VISIBLE ENERGY WINDOW OF INTERFACE TRAPS IN A WIDE-GAP MOS GATE STACK

PROBLEM

An n-type wide-gap semiconductor carries a gate dielectric with electron traps at the interface. The traps are filled in accumulation. At time zero the gate drives the surface into depletion, and the gate voltage is then recorded for a time t at temperature T.

(a) Find the thermal emission rate of a trap from its capture cross-section.
(b) Find the occupancy that the filling step leaves.
(c) Find the occupancy after a time t in depletion, and bound the effect of recapture.
(d) Find the trap depth down to which emission reaches, and the width of this edge.
(e) Show in what sense deeper traps act as fixed charge.
(f) Count the emitted electrons for a uniform trap density.
(g) Convert the emitted and the retained charge into gate voltage.
(h) Evaluate the results for a cross-section of 10⁻¹⁹ cm².

PREMISES AND CONVENTIONS

1. The depth of a trap is Δ = E_c − E_t, with E_c taken at the interface. E_t is the position of the Fermi level at which the trap is half filled at temperature T. A degeneracy factor of the trap is thereby contained in E_t.

2. Each trap holds at most one electron and exchanges electrons with the conduction band alone. Hole processes and tunnelling are excluded. The traps are independent of each other.

3. The conduction band is parabolic and isotropic with effective mass m*, one valley and spin degeneracy 2. Its electrons obey Boltzmann statistics at temperature T.

4. An empty trap captures at the rate σ v̄ n, where n is the electron density at the interface and v̄ the mean thermal speed. This relation defines σ. The cross-section is the same for all traps and does not depend on temperature or field.

5. The emission rate of a trap in depletion equals its value in equilibrium at the same temperature.

6. In depletion the gate voltage is regulated so that the surface potential stays fixed. The charge in the semiconductor and all charge in the dielectric then stay fixed, and the interface density of electrons has a constant value n_d.

The symbol k is the Boltzmann constant, q the positive elementary charge, ln the natural logarithm, and γ Euler's constant.

SOLUTION

(a) Emission rate

Let e be the emission rate of a filled trap and f its occupancy. In equilibrium, detailed balance makes capture and emission equal for each trap:

σ v̄ n (1 − f) = e f.

Premise 1 gives the equilibrium occupancy

f = 1/[1 + exp((E_t − E_F)/kT)], so (1 − f)/f = exp((E_t − E_F)/kT).

Boltzmann statistics gives

n = N_c exp(−(E_c − E_F)/kT).

Inserting both, the Fermi energy cancels:

e = σ v̄ N_c exp(−(E_c − E_F)/kT) exp((E_t − E_F)/kT)
  = σ v̄ N_c exp(−Δ/kT).

With the abbreviation ν = σ v̄ N_c this is

e(Δ) = ν exp(−Δ/kT).    (1)

The two band quantities follow from premise 3. The momentum states, with two spins per cell h³, give

N_c = (8π/h³) ∫ from 0 to ∞ of p² exp(−p²/(2m*kT)) dp = 2 (2π m* kT/h²)^(3/2).

The Maxwell distribution of speeds gives

v̄ = [∫ v³ exp(−m*v²/(2kT)) dv] / [∫ v² exp(−m*v²/(2kT)) dv] = [8kT/(π m*)]^(1/2),

where both integrals run from 0 to ∞. The product is

ν = 16π σ m* (kT)²/h³.    (2)

(b) Filling step

Let the interface density in accumulation be n_a, held for a time t_f. The capture rate is r_a = σ v̄ n_a, and the occupancy obeys

df/dt = r_a (1 − f) − e f.

For a trap that is empty at the start, the solution is

f(t_f) = [r_a/(r_a + e)] [1 − exp(−(r_a + e) t_f)].

A trap that starts with some occupancy ends with at least this value, because the initial occupancy adds a non-negative term that decays as exp(−(r_a + e) t_f).

Equation (1) gives e/r_a = (N_c/n_a) exp(−Δ/kT), which falls with depth. The exponential in the second bracket is at most exp(−r_a t_f). All traps deeper than a chosen depth Δ_a therefore have an initial occupancy f_0 for the next step that satisfies

f_0 ≥ F_min = [1 − exp(−r_a t_f)] / [1 + (N_c/n_a) exp(−Δ_a/kT)].    (3)

A small cross-section enters here through r_a: the filling time has to be long compared with 1/(σ v̄ n_a) for F_min to come close to 1.

(c) Emission in depletion

With r_d = σ v̄ n_d the occupancy obeys

df/dt = −e f + r_d (1 − f).

Multiplication by exp(et) turns the left side and the emission term into one derivative:

d[f exp(et)]/dt = r_d (1 − f) exp(et).

Integration from 0 to t gives

f(t) = f_0 exp(−et) + δ,  δ = r_d ∫ from 0 to t of [1 − f(s)] exp(−e(t − s)) ds.

The factors 1 − f and exp(−e(t − s)) both lie between 0 and 1. Hence

0 ≤ δ ≤ r_d t = σ v̄ n_d t.    (4)

When σ v̄ n_d t is small compared with 1, the occupancy is f_0 exp(−et) within this bound. The fraction of the initially trapped electrons that has left is then

P(Δ, t) = 1 − exp(−et) = 1 − exp[−ν t exp(−Δ/kT)].    (5)

(d) The energy edge

Take as the edge the depth at which the mean emission time 1/e equals the duration t. Equation (1) gives ν t exp(−Δ_m/kT) = 1, so

Δ_m(t) = kT ln(ν t) = kT ln(σ v̄ N_c t).    (6)

This requires ν t > 1. For ν t ≤ 1 there is no positive depth at which the mean emission time is shorter than t.

With the edge inserted, equation (5) becomes

P = 1 − exp[−exp(−(Δ − Δ_m)/kT)].    (7)

At Δ = Δ_m the emitted fraction is 1 − 1/e_N, where e_N is the base of natural logarithms. The fraction falls smoothly with depth, so the edge has a width. Solving equation (7) for the depth at which a fraction P has left gives

Δ(P) = Δ_m − kT ln{ln[1/(1 − P)]}.    (8)

The depths for P = 9/10 and P = 1/10 differ by

w = Δ(1/10) − Δ(9/10) = kT ln[ln(10)/ln(10/9)] = 3.08 kT.

The width is proportional to kT and contains neither σ nor t. These two quantities shift the edge and leave its shape unchanged.

Three consequences follow from equation (6).

Cross-section. Replacing σ_ref by σ at the same t and T moves the edge by kT ln(σ/σ_ref). A smaller cross-section moves it towards the conduction band. To restore the former edge, the duration has to grow by the factor σ_ref/σ.

Temperature. By equation (2), ν is proportional to T². Hence

dΔ_m/dT = k [ln(ν t) + 2],

which is positive for ν t > 1. Heating deepens the edge.

Delay. Suppose that the first reading is taken at t_1 and the last at t_2. Traps well above Δ_m(t_1) have emptied before the first reading, and traps well below Δ_m(t_2) stay filled through the last. The change between the readings comes from the energy window

Δ_m(t_1) < Δ < Δ_m(t_2), of width kT ln(t_2/t_1),    (9)

with both boundaries rounded as in equation (7). Its width does not contain σ, whereas its position does.

(e) Traps below the edge

For x > 0 one has 1 − exp(−x) < x. Equation (7) then gives

P < exp(−(Δ − Δ_m)/kT).    (10)

Let η be a tolerated loss, with 0 < η < 1. All traps deeper than

Δ_η = Δ_m + kT ln(1/η)    (11)

lose less than the fraction η of their electrons during the measurement.

For a trap density D per area and energy that does not depend on energy, and for traps that are full at time zero, the number lost from this whole deep group is below

D ∫ from Δ_η to ∞ of exp(−(Δ − Δ_m)/kT) dΔ = η D kT.    (12)

The group retains its charge up to this amount. In this sense it appears as nearly fixed charge. The term refers to the given t and T, since both enter Δ_m.

(f) Number of emitted electrons

Let D be constant between the depths Δ_a and Δ_b and zero elsewhere, and let all traps be full at time zero. Without recapture the emitted number per area is

N_em = D ∫ from Δ_a to Δ_b of {1 − exp[−ν t exp(−Δ/kT)]} dΔ.

Substitute u = ν t exp(−Δ/kT). Then dΔ = −kT du/u, and the limits become

u_a = ν t exp(−Δ_a/kT),  u_b = ν t exp(−Δ_b/kT),

with u_a > u_b. The integral is

N_em = D kT [S(u_a) − S(u_b)],  S(x) = ∫ from 0 to x of [1 − exp(−u)]/u du.    (13)

To evaluate S for a large argument, define

G(x) = ∫ from x to ∞ of exp(−u)/u du.

The derivative of ln x + G(x) is 1/x − exp(−x)/x, which equals the derivative of S(x). The two functions therefore differ by a constant. Its value follows at x = 1:

S(1) − G(1) = ∫ from 0 to 1 of [1 − exp(−u)]/u du − ∫ from 1 to ∞ of exp(−u)/u du = γ,

which is a known integral representation of Euler's constant. Thus

S(x) = ln x + γ + G(x).    (14)

Apply equation (14) to S(u_a), and use kT ln u_a = Δ_m − Δ_a:

N_em = D {Δ_m + γ kT − Δ_a + kT [G(u_a) − S(u_b)]}.    (15)

The last bracket is bounded. In G(u_a) the factor 1/u is at most 1/u_a, so 0 < G(u_a) < exp(−u_a)/u_a. In S(u_b) the integrand is below 1, so 0 < S(u_b) < u_b. For u_a ≫ 1 and u_b ≪ 1, which means that the edge lies several kT inside the trap band, the count reduces to

N_em = D (Δ_m + γ kT − Δ_a).    (16)

A sharp edge that gives the correct number of electrons thus lies at Δ_m + γ kT. It is deeper than Δ_m because the tail of P below Δ_m contributes more than is missing above it.

The number retained is

N_ret = D (Δ_b − Δ_a) − N_em = D (Δ_b − Δ_m − γ kT).    (17)

For two readings that both satisfy the conditions of equation (16), the difference is

N_em(t_2) − N_em(t_1) = D kT ln(t_2/t_1).    (18)

The emitted number grows with the logarithm of time, in agreement with the window (9).

Incomplete filling and recapture can be included as bounds. By parts (b) and (c), the electrons lost by one trap number f_0 P − δ. The actual net number per area therefore lies between

N_low = F_min N_em − D (Δ_b − Δ_a) σ v̄ n_d t    (19)

and N_em.

(g) Gate voltage

The dielectric has thickness d, relative permittivity ε_r and capacitance per area C_ox = ε_0 ε_r/d. A change ΔQ_it of the interface charge at fixed surface potential and fixed other charge changes the gate voltage by

ΔV_G = −ΔQ_it/C_ox.

Emission of an electron changes the trap charge by +q, whether the filled trap is negative or neutral. Emission during the measurement therefore lowers the gate voltage by

V_em = q N_em/C_ox.    (20)

Compared with the same stack with all these traps empty, the retained electrons hold the gate voltage higher by

V_ret = q N_ret/C_ox.    (21)

(h) Numerical illustration

The calculation treats a model stack. The conditions are T = 300 K, a filling time of 1 s, a first reading at t_1 = 1 s, a last reading at t = 100 s and σ = 10⁻¹⁹ cm².

The assumed parameters of the model are:

effective mass m* = 0.3 electron masses;
interface density in accumulation n_a = 10¹⁷ cm⁻³;
interface density in depletion n_d = 10³ cm⁻³;
trap band from Δ_a = 0.25 eV to Δ_b = 1.5 eV;
trap density D = 10¹² eV⁻¹ cm⁻²;
dielectric thickness d = 40 nm and relative permittivity ε_r = 9.

Band quantities. The thermal energy is kT = 25.9 meV. The formulas of part (a) give v̄ = 1.96 × 10⁷ cm/s and N_c = 4.12 × 10¹⁸ cm⁻³. Hence ν = 8.10 × 10⁶ s⁻¹ and ν t = 8.10 × 10⁸.

Filling and recapture. The capture rate in accumulation is r_a = 1.96 × 10⁵ s⁻¹, and equation (3) gives F_min = 0.9974. The recapture bound is σ v̄ n_d t = 1.96 × 10⁻⁷.

Edge. Equation (6) gives

Δ_m = kT ln(ν t) = 0.530 eV.

Nine tenths of the electrons have left at a depth of 0.509 eV, and one tenth at 0.588 eV. At the first reading the edge is at 0.411 eV, so the window between the two readings is 0.119 eV wide.

Effect of the small cross-section. For an assumed comparison value σ_ref = 10⁻¹⁵ cm² the edge would be at 0.768 eV. The recapture bound for this value is σ_ref v̄ n_d t = 0.00196, so emission without recapture describes this case within that bound. The smaller cross-section costs 0.238 eV of reach.

Trap depth Δ is varied across the trap band at T = 300 K, and the emitted fraction P of equation (5) is plotted for σ = 10⁻¹⁹ cm² after 1 s and 100 s, and for σ_ref = 10⁻¹⁵ cm² after 100 s. The longer duration and the larger cross-section both shift the edge to greater depth and leave its shape unchanged.

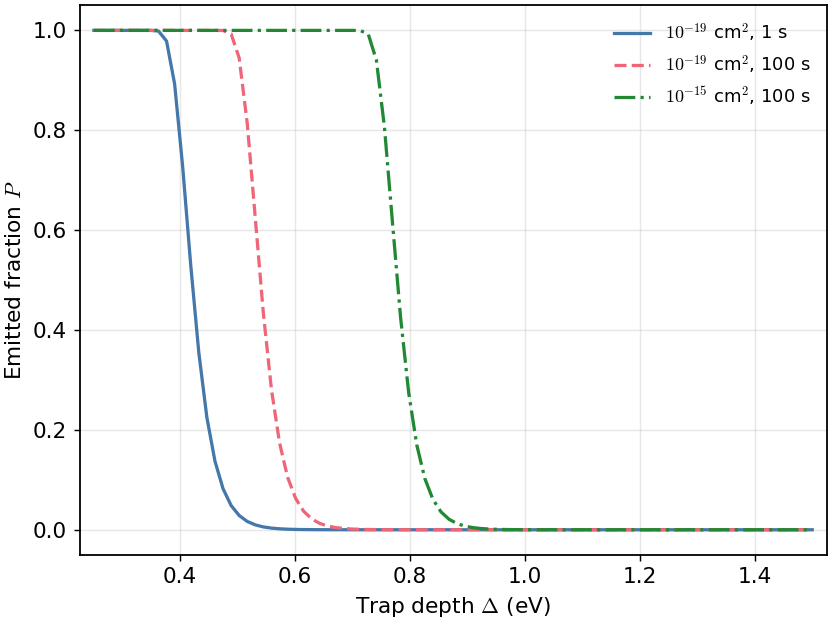

Charge. Here u_a = 5.11 × 10⁴ and u_b = 5.12 × 10⁻¹⁷, so equation (16) applies. It gives N_em = 2.95 × 10¹¹ cm⁻², and the bound (19) is N_low = 2.94 × 10¹¹ cm⁻². The retained number is N_ret = 9.55 × 10¹¹ cm⁻².

Nearly fixed part. For η = 1/100, equation (11) gives Δ_η = 0.649 eV. The traps from there to Δ_b number 8.51 × 10¹¹ cm⁻² and lose fewer than 2.59 × 10⁸ cm⁻² during the measurement.

Gate voltage. With C_ox = 199 nF/cm², emission since time zero lowers the gate voltage by V_em = 0.237 V. Between the two readings the drop is 0.0957 V. The retained electrons hold the gate voltage higher by V_ret = 0.768 V.

Emission at the bottom of the trap band. By equation (1), the mean emission time of a trap at Δ_b is 1/e = exp(Δ_b/kT)/ν = 1.95 × 10¹⁸ s. In the model stack, a measurement of 100 s therefore sees emission down to a rounded edge at 0.530 eV, while the charge well below this edge enters the reading as a nearly constant voltage offset.